\section*{Double-injection current between two ohmic contacts}

\subsection*{Result}

A plane layer of thickness $L$ and permittivity $\varepsilon$ carries electrons of mobility $\mu_n$ and holes of mobility $\mu_p$, which recombine at the rate $\gamma np$ per unit volume. Under premises 1 to 5 below, a potential difference $V>0$ across the layer drives the current density
\begin{equation}
J=\frac{9}{8}\,\varepsilon\,\mu_{\mathrm{eff}}\,\frac{V^{2}}{L^{3}} ,
\label{eq:main}
\end{equation}
with the effective mobility of Parmenter and Ruppel,
\begin{equation}
\mu_{\mathrm{eff}}=\frac{4}{9}\,\mu_0\,\nu_n\nu_p
\left[\frac{\Gamma\!\left(\frac{3}{2}(\nu_n+\nu_p)\right)}{\Gamma\!\left(\frac{3}{2}\nu_n\right)\Gamma\!\left(\frac{3}{2}\nu_p\right)}\right]^{2}
\left[\frac{\Gamma(\nu_n)\,\Gamma(\nu_p)}{\Gamma(\nu_n+\nu_p)}\right]^{3} .
\label{eq:mueff}
\end{equation}
Here $\Gamma$ is the gamma function, $q>0$ is the elementary charge, and
\begin{equation}
\mu_0=\frac{\varepsilon\gamma}{2q},\qquad \nu_n=\frac{\mu_n}{\mu_0},\qquad \nu_p=\frac{\mu_p}{\mu_0} .
\label{eq:defs}
\end{equation}
The quantity $\mu_0$ has the dimension of a mobility and expresses the strength of recombination. At fixed $\mu_n$ and $\mu_p$ the two limits are
\begin{equation}
\mu_{\mathrm{eff}}\to\mu_n+\mu_p\qquad(\gamma\to\infty),
\label{eq:fast}
\end{equation}
\begin{equation}
\mu_{\mathrm{eff}}\simeq\frac{2}{3}\sqrt{\frac{2\pi\,\mu_n\mu_p(\mu_n+\mu_p)}{\mu_0}}\qquad(\gamma\to0),
\label{eq:slow}
\end{equation}
where $\simeq$ means that the ratio of the two sides tends to 1.

Two further results hold under the same premises. The mean distance of the recombination events from the anode is
\begin{equation}
\langle x\rangle=\frac{\mu_p}{\mu_n+\mu_p}\,L ,
\label{eq:mean}
\end{equation}
whatever the value of $\gamma$. If $\gamma$ has the Langevin value $q(\mu_n+\mu_p)/\varepsilon$, the gamma functions reduce to elementary functions, as equation (\ref{eq:langevin}) shows.

\subsection*{Premises and conventions}

The coordinate $x$ runs from the anode at $x=0$ to the cathode at $x=L$. The field $E$ and the current density $J$ are counted positive in the direction of increasing $x$. Holes drift towards the cathode and electrons towards the anode.

\begin{enumerate}
\item The state is steady and depends on $x$ alone.
\item Both carriers move by drift with constant mobilities. Diffusion is left out.
\item The space charge consists of the free carriers. There are no traps and no dopants, and $\varepsilon$ is constant.
\item Carriers disappear inside the layer by bimolecular recombination at the rate $\gamma np$, with constant $\gamma>0$. No carriers are generated inside the layer.
\item Both contacts are ohmic in the sense of space-charge-limited flow: $E\to0$ at $x=0$ and at $x=L$. Inside the layer $n$, $p$ and $E$ are positive and smooth.
\end{enumerate}

In a diode whose emitter shows thermally activated delayed fluorescence (TADF), recombination forms excitons, and triplet excitons can be converted thermally into emitting singlet excitons. Excitons are neutral, so they add nothing to the space charge. By premise 4 they do not dissociate into free carriers. The division of the light into prompt and delayed parts therefore does not enter $J$.

The premises give the equations
\begin{equation}
J_n=q\mu_n nE,\qquad J_p=q\mu_p pE,\qquad J=J_n+J_p ,
\label{eq:drift}
\end{equation}
\begin{equation}
\frac{dJ_n}{dx}=q\gamma np,\qquad \frac{dJ_p}{dx}=-q\gamma np ,
\label{eq:cont}
\end{equation}
\begin{equation}
\varepsilon\,\frac{dE}{dx}=q(p-n),\qquad V=\int_0^L E\,dx .
\label{eq:poisson}
\end{equation}
The signs in (\ref{eq:cont}) follow from the directions of motion. Holes are lost on their way to the cathode, so $J_p$ falls with $x$. Electrons come from the cathode and are lost on their way to the anode, so $J_n$ rises with $x$. Adding the two equations gives $dJ/dx=0$, and $J$ is uniform.

\subsection*{Proof of the current law}

\textbf{Step 1: the electron share as a variable.} Let $w=J_n/J$ be the share of the current carried by electrons. Since $n$, $p$ and $E$ are positive inside the layer, $0<w<1$ there. From (\ref{eq:drift}),
\begin{equation}
n=\frac{Jw}{q\mu_nE},\qquad p=\frac{J(1-w)}{q\mu_pE} .
\label{eq:np}
\end{equation}
Inserting these densities into the electron equation of (\ref{eq:cont}) and dividing by $J$ gives
\begin{equation}
\frac{dw}{dx}=\frac{\gamma J}{q\mu_n\mu_p}\,\frac{w(1-w)}{E^{2}} .
\label{eq:dw}
\end{equation}
Inserting them into the Poisson equation (\ref{eq:poisson}) gives
\begin{equation}
\frac{dE}{dx}=\frac{J}{\varepsilon E}\left(\frac{1-w}{\mu_p}-\frac{w}{\mu_n}\right) .
\label{eq:dE}
\end{equation}

\textbf{Step 2: the field as a function of the share.} The right side of (\ref{eq:dw}) is positive, so $w$ increases strictly with $x$ and can replace $x$ as the independent variable. Dividing (\ref{eq:dE}) by (\ref{eq:dw}) removes $J$:
\begin{equation}
\frac{1}{E}\frac{dE}{dw}=\frac{q}{\varepsilon\gamma}\,\frac{\mu_n(1-w)-\mu_pw}{w(1-w)}
=\frac{1}{2}\left(\frac{\nu_n}{w}-\frac{\nu_p}{1-w}\right) .
\label{eq:dlnE}
\end{equation}
The last form uses $q/(\varepsilon\gamma)=1/(2\mu_0)$. Integration gives, with a constant $C>0$,
\begin{equation}
E=C\,w^{\nu_n/2}(1-w)^{\nu_p/2} .
\label{eq:field}
\end{equation}

\textbf{Step 3: the contacts.} By premise 5, $E$ tends to zero at both electrodes. According to (\ref{eq:field}) this requires $w\to0$ or $w\to1$ at each of them. Because $w$ increases from anode to cathode, $w\to0$ at $x=0$ and $w\to1$ at $x=L$. The current is thus carried by holes at the anode and by electrons at the cathode. The integral of $q\gamma np$ over the layer equals $J$, so every injected carrier recombines within the layer.

\textbf{Step 4: thickness and voltage.} Put
\begin{equation}
K=\frac{q\mu_n\mu_p}{\gamma J} .
\label{eq:K}
\end{equation}
Solving (\ref{eq:dw}) for $dx$ and inserting (\ref{eq:field}) gives
\begin{equation}
dx=\frac{K E^{2}}{w(1-w)}\,dw=KC^{2}\,w^{\nu_n-1}(1-w)^{\nu_p-1}\,dw .
\label{eq:dx}
\end{equation}
The integrals that follow are Euler beta integrals,
\begin{equation}
B(a,b)=\int_0^1w^{a-1}(1-w)^{b-1}\,dw=\frac{\Gamma(a)\Gamma(b)}{\Gamma(a+b)}\qquad(a,b>0).
\label{eq:beta}
\end{equation}
With the abbreviations $B_1=B(\nu_n,\nu_p)$ and $B_2=B(\frac{3}{2}\nu_n,\frac{3}{2}\nu_p)$, integration of $dx$ and of $E\,dx$ over $0<w<1$ yields
\begin{equation}
L=KC^{2}B_1,\qquad V=KC^{3}B_2 .
\label{eq:LV}
\end{equation}
Both integrals converge because $\nu_n$ and $\nu_p$ are positive.

\textbf{Step 5: elimination of the constant.} The combination $L^{3}/V^{2}$ does not contain $C$:
\begin{equation}
\frac{L^{3}}{V^{2}}=\frac{K^{3}C^{6}B_1^{3}}{K^{2}C^{6}B_2^{2}}=\frac{q\mu_n\mu_p}{\gamma J}\,\frac{B_1^{3}}{B_2^{2}} .
\label{eq:elim}
\end{equation}
Solving for $J$ and using $q/\gamma=\varepsilon/(2\mu_0)$ gives
\begin{equation}
J=\frac{\varepsilon\mu_n\mu_p}{2\mu_0}\,\frac{B_1^{3}}{B_2^{2}}\,\frac{V^{2}}{L^{3}} .
\label{eq:J}
\end{equation}
Comparison with (\ref{eq:main}) identifies
\begin{equation}
\mu_{\mathrm{eff}}=\frac{8}{9}\,\frac{\mu_n\mu_p}{2\mu_0}\,\frac{B_1^{3}}{B_2^{2}}
=\frac{4}{9}\,\mu_0\nu_n\nu_p\,\frac{B_1^{3}}{B_2^{2}} ,
\label{eq:muB}
\end{equation}
which is (\ref{eq:mueff}) once the beta functions are written with gamma functions.

\textbf{Step 6: existence.} The steps so far show that a solution must obey (\ref{eq:main}). Conversely, let $V>0$ and $L>0$ be given. Take $J$ from (\ref{eq:J}) and the constant from the quotient of the two relations (\ref{eq:LV}),
\begin{equation}
C=\frac{V}{L}\,\frac{B_1}{B_2} .
\label{eq:C}
\end{equation}
With these values $KC^{2}B_1=L$ and $KC^{3}B_2=V$. The function
\begin{equation}
x(w)=\frac{L}{B_1}\int_0^{w}t^{\nu_n-1}(1-t)^{\nu_p-1}\,dt
\label{eq:xw}
\end{equation}
then rises strictly from 0 to $L$ and can be inverted. Equations (\ref{eq:field}) and (\ref{eq:np}) supply $E$, $n$ and $p$. They satisfy (\ref{eq:dw}) and (\ref{eq:dE}), hence the transport and Poisson equations, and $E$ vanishes at both contacts. Each $V>0$ therefore has one solution of the stated kind. This completes the proof.

\subsection*{Proof of the two limits}

\textbf{Fast recombination.} As $\gamma\to\infty$ at fixed mobilities, $\mu_0\to\infty$, and $\nu_n$ and $\nu_p$ tend to zero. The relation $\Gamma(z)=\Gamma(1+z)/z$ gives
\begin{equation}
B(a,b)=\frac{a+b}{ab}\,g(a,b),\qquad g(a,b)=\frac{\Gamma(1+a)\Gamma(1+b)}{\Gamma(1+a+b)} ,
\label{eq:g}
\end{equation}
and $g\to1$ as $a,b\to0$. For $B_2$ the prefactor is $\frac{2}{3}(\nu_n+\nu_p)/(\nu_n\nu_p)$. Hence
\begin{equation}
\frac{B_1^{3}}{B_2^{2}}=\frac{9}{4}\,\frac{\nu_n+\nu_p}{\nu_n\nu_p}\,
\frac{g(\nu_n,\nu_p)^{3}}{g(\frac{3}{2}\nu_n,\frac{3}{2}\nu_p)^{2}} .
\label{eq:smallratio}
\end{equation}
Insertion into (\ref{eq:muB}) leaves $\mu_0(\nu_n+\nu_p)=\mu_n+\mu_p$ times a factor that tends to 1. This is (\ref{eq:fast}).

\textbf{Slow recombination.} As $\gamma\to0$ at fixed mobilities, $\nu_n$ and $\nu_p$ grow without bound at a fixed ratio. Stirling's formula $\Gamma(z)\simeq\sqrt{2\pi}\,z^{z-1/2}e^{-z}$ gives
\begin{equation}
B(a,b)\simeq\sqrt{2\pi}\,\frac{a^{a-1/2}\,b^{b-1/2}}{(a+b)^{a+b-1/2}} ,
\label{eq:stirling}
\end{equation}
since the exponentials cancel. Write $\sigma=\nu_n+\nu_p$. For $B_2$ the powers of $\frac{3}{2}$ combine to $(\frac{3}{2})^{-1/2}$, so
\begin{equation}
B_1^{3}\simeq(2\pi)^{3/2}\,\frac{\nu_n^{3\nu_n-3/2}\,\nu_p^{3\nu_p-3/2}}{\sigma^{3\sigma-3/2}},\qquad
B_2^{2}\simeq\frac{4\pi}{3}\,\frac{\nu_n^{3\nu_n-1}\,\nu_p^{3\nu_p-1}}{\sigma^{3\sigma-1}} .
\label{eq:B12}
\end{equation}
In the quotient the large exponents cancel:
\begin{equation}
\frac{B_1^{3}}{B_2^{2}}\simeq\frac{3}{2}\sqrt{2\pi}\,\sqrt{\frac{\nu_n+\nu_p}{\nu_n\nu_p}} .
\label{eq:largeratio}
\end{equation}
Equation (\ref{eq:muB}) then becomes $\mu_{\mathrm{eff}}\simeq\frac{2}{3}\mu_0\sqrt{2\pi\nu_n\nu_p(\nu_n+\nu_p)}$. Replacing each $\nu$ by $\mu/\mu_0$ gives (\ref{eq:slow}). The effective mobility grows as $\gamma^{-1/2}$ in this limit.

The passage between the limits (\ref{eq:slow}) and (\ref{eq:fast}) is plotted for equal mobilities, $\mu_n=\mu_p$, with $\gamma$ in units of the Langevin value $q(\mu_n+\mu_p)/\varepsilon$. The full result (\ref{eq:mueff}) follows the slow limit at small $\gamma$ and levels off to $\mu_n+\mu_p$ at large $\gamma$. In between it lies above both limiting forms, which cross near the Langevin value.

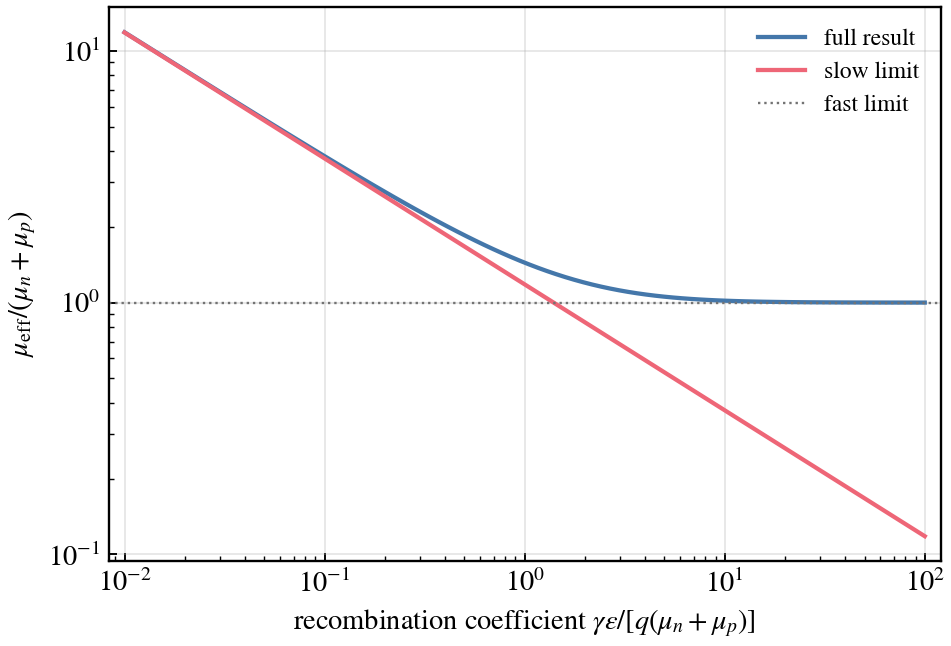

\subsection*{Field maximum and mean recombination plane}

The bracket in (\ref{eq:dlnE}) is positive for $w<w^{*}$ and negative for $w>w^{*}$, where
\begin{equation}
w^{*}=\frac{\nu_n}{\nu_n+\nu_p}=\frac{\mu_n}{\mu_n+\mu_p} .
\label{eq:wstar}
\end{equation}
The field thus has a single maximum, of height
\begin{equation}
E_{\max}=\frac{V}{L}\,\frac{B_1}{B_2}\,(w^{*})^{\nu_n/2}(1-w^{*})^{\nu_p/2} .
\label{eq:Emax}
\end{equation}
There $dE/dx=0$, and the Poisson equation gives $n=p$. The space charge is positive on the anode side of this plane and negative on the cathode side.

The recombination rate is $\gamma np=(J/q)\,dw/dx$, and its integral over the layer is $J/q$. The mean position of the events is therefore $\int_0^1x\,dw$. Integrating by parts and using (\ref{eq:xw}),
\begin{equation}
\langle x\rangle=L-\int_0^{L}w\,dx=L\left[1-\frac{B(\nu_n+1,\nu_p)}{B(\nu_n,\nu_p)}\right]
=L\left[1-\frac{\nu_n}{\nu_n+\nu_p}\right] .
\label{eq:meanproof}
\end{equation}
The last step uses $\Gamma(z+1)=z\Gamma(z)$. This proves (\ref{eq:mean}). The mean plane lies nearer to the contact that injects the slower carrier.

\subsection*{Langevin recombination}

Let $\gamma=q(\mu_n+\mu_p)/\varepsilon$. Then (\ref{eq:defs}) gives $\mu_0=\frac{1}{2}(\mu_n+\mu_p)$ and $\nu_n+\nu_p=2$. Put
\begin{equation}
\delta=\frac{\mu_n-\mu_p}{\mu_n+\mu_p},\qquad \nu_n=1+\delta,\qquad \nu_p=1-\delta,\qquad |\delta|<1 .
\label{eq:delta}
\end{equation}
The reflection formula $\Gamma(z)\Gamma(1-z)=\pi/\sin\pi z$ gives
\begin{equation}
B_1=\Gamma(1+\delta)\Gamma(1-\delta)=\frac{\pi\delta}{\sin\pi\delta} .
\label{eq:B1L}
\end{equation}
For the second beta function set $y=\frac{3}{2}\delta$. Since $\Gamma(3)=2$ and $\Gamma(\frac{3}{2}\pm y)=(\frac{1}{2}\pm y)\Gamma(\frac{1}{2}\pm y)$,
\begin{equation}
B_2=\frac{1}{2}\left(\frac{1}{4}-y^{2}\right)\frac{\pi}{\cos\pi y}
=\frac{\pi(1-9\delta^{2})}{8\cos(\frac{3}{2}\pi\delta)} .
\label{eq:B2L}
\end{equation}
Insertion into (\ref{eq:muB}), with $\nu_n\nu_p=1-\delta^{2}$, yields
\begin{equation}
\mu_{\mathrm{eff}}=\frac{2^{8}\pi}{9}\,\mu_0\,
\frac{(1-\delta^{2})\,\delta^{3}\cos^{2}(\frac{3}{2}\pi\delta)}{(1-9\delta^{2})^{2}\sin^{3}\pi\delta} .
\label{eq:langevin}
\end{equation}
At $\delta=0$ and $\delta=\pm\frac{1}{3}$ the right side is understood as its limit, because (\ref{eq:mueff}) is continuous there. For equal mobilities $\mu_n=\mu_p=\mu$ the limit is $\mu_{\mathrm{eff}}=2^{8}\mu/(9\pi^{2})$.

\subsection*{Numerical illustration: a single-layer TADF diode}

Consider a model diode with one TADF emitter layer between two ohmic contacts. The layer is 100 nm thick, and the potential difference across it is 4 V. The assumed parameters of the model are a relative permittivity of 3, an electron mobility of 2 × 10⁻⁶ cm$^2$/(V\,s), a hole mobility of 6 × 10⁻⁶ cm$^2$/(V\,s), and a recombination coefficient equal to the Langevin value. That value is $\gamma=$ 4.83 × 10⁻¹² cm$^3$/s.

The definitions (\ref{eq:defs}) give $\mu_0=$ 4.00 × 10⁻⁶ cm$^2$/(V\,s), $\nu_n=$ 0.500 and $\nu_p=$ 1.50. The beta functions are $B_1=$ 1.571 and $B_2=$ 0.6942. From (\ref{eq:muB}),
\begin{equation}
\frac{\mu_{\mathrm{eff}}}{\mu_0}=\frac{4}{9}\,\nu_n\nu_p\,\frac{B_1^{3}}{B_2^{2}} ,
\label{eq:numratio}
\end{equation}
which equals 2.68. The closed form (\ref{eq:langevin}) with $\delta=$ −0.500 gives the same value. The effective mobility is 1.07 × 10⁻⁵ cm$^2$/(V\,s), and (\ref{eq:main}) gives the current density
\begin{equation}
J=\frac{9}{8}\,\varepsilon\,\mu_{\mathrm{eff}}\,\frac{V^{2}}{L^{3}} ,
\label{eq:numJ}
\end{equation}
with the value 513 A/m$^2$.

The Mott--Gurney law for a single carrier of mobility $\mu$, without traps or diffusion and with zero field at the injecting contact, is $J=\frac{9}{8}\varepsilon\mu V^{2}/L^{3}$. The sum of the separate electron and hole currents at the same $V$ and $L$ would therefore correspond to the mobility $\mu_n+\mu_p$. The double-injection current of the model diode is larger than this sum by the factor 1.34, because the two space charges partly compensate each other.

The highest field in the layer is 1.29 times the mean field $V/L$. By (\ref{eq:mean}) the recombination events lie on average 75.0 nm from the anode, on the cathode side of the middle of the layer.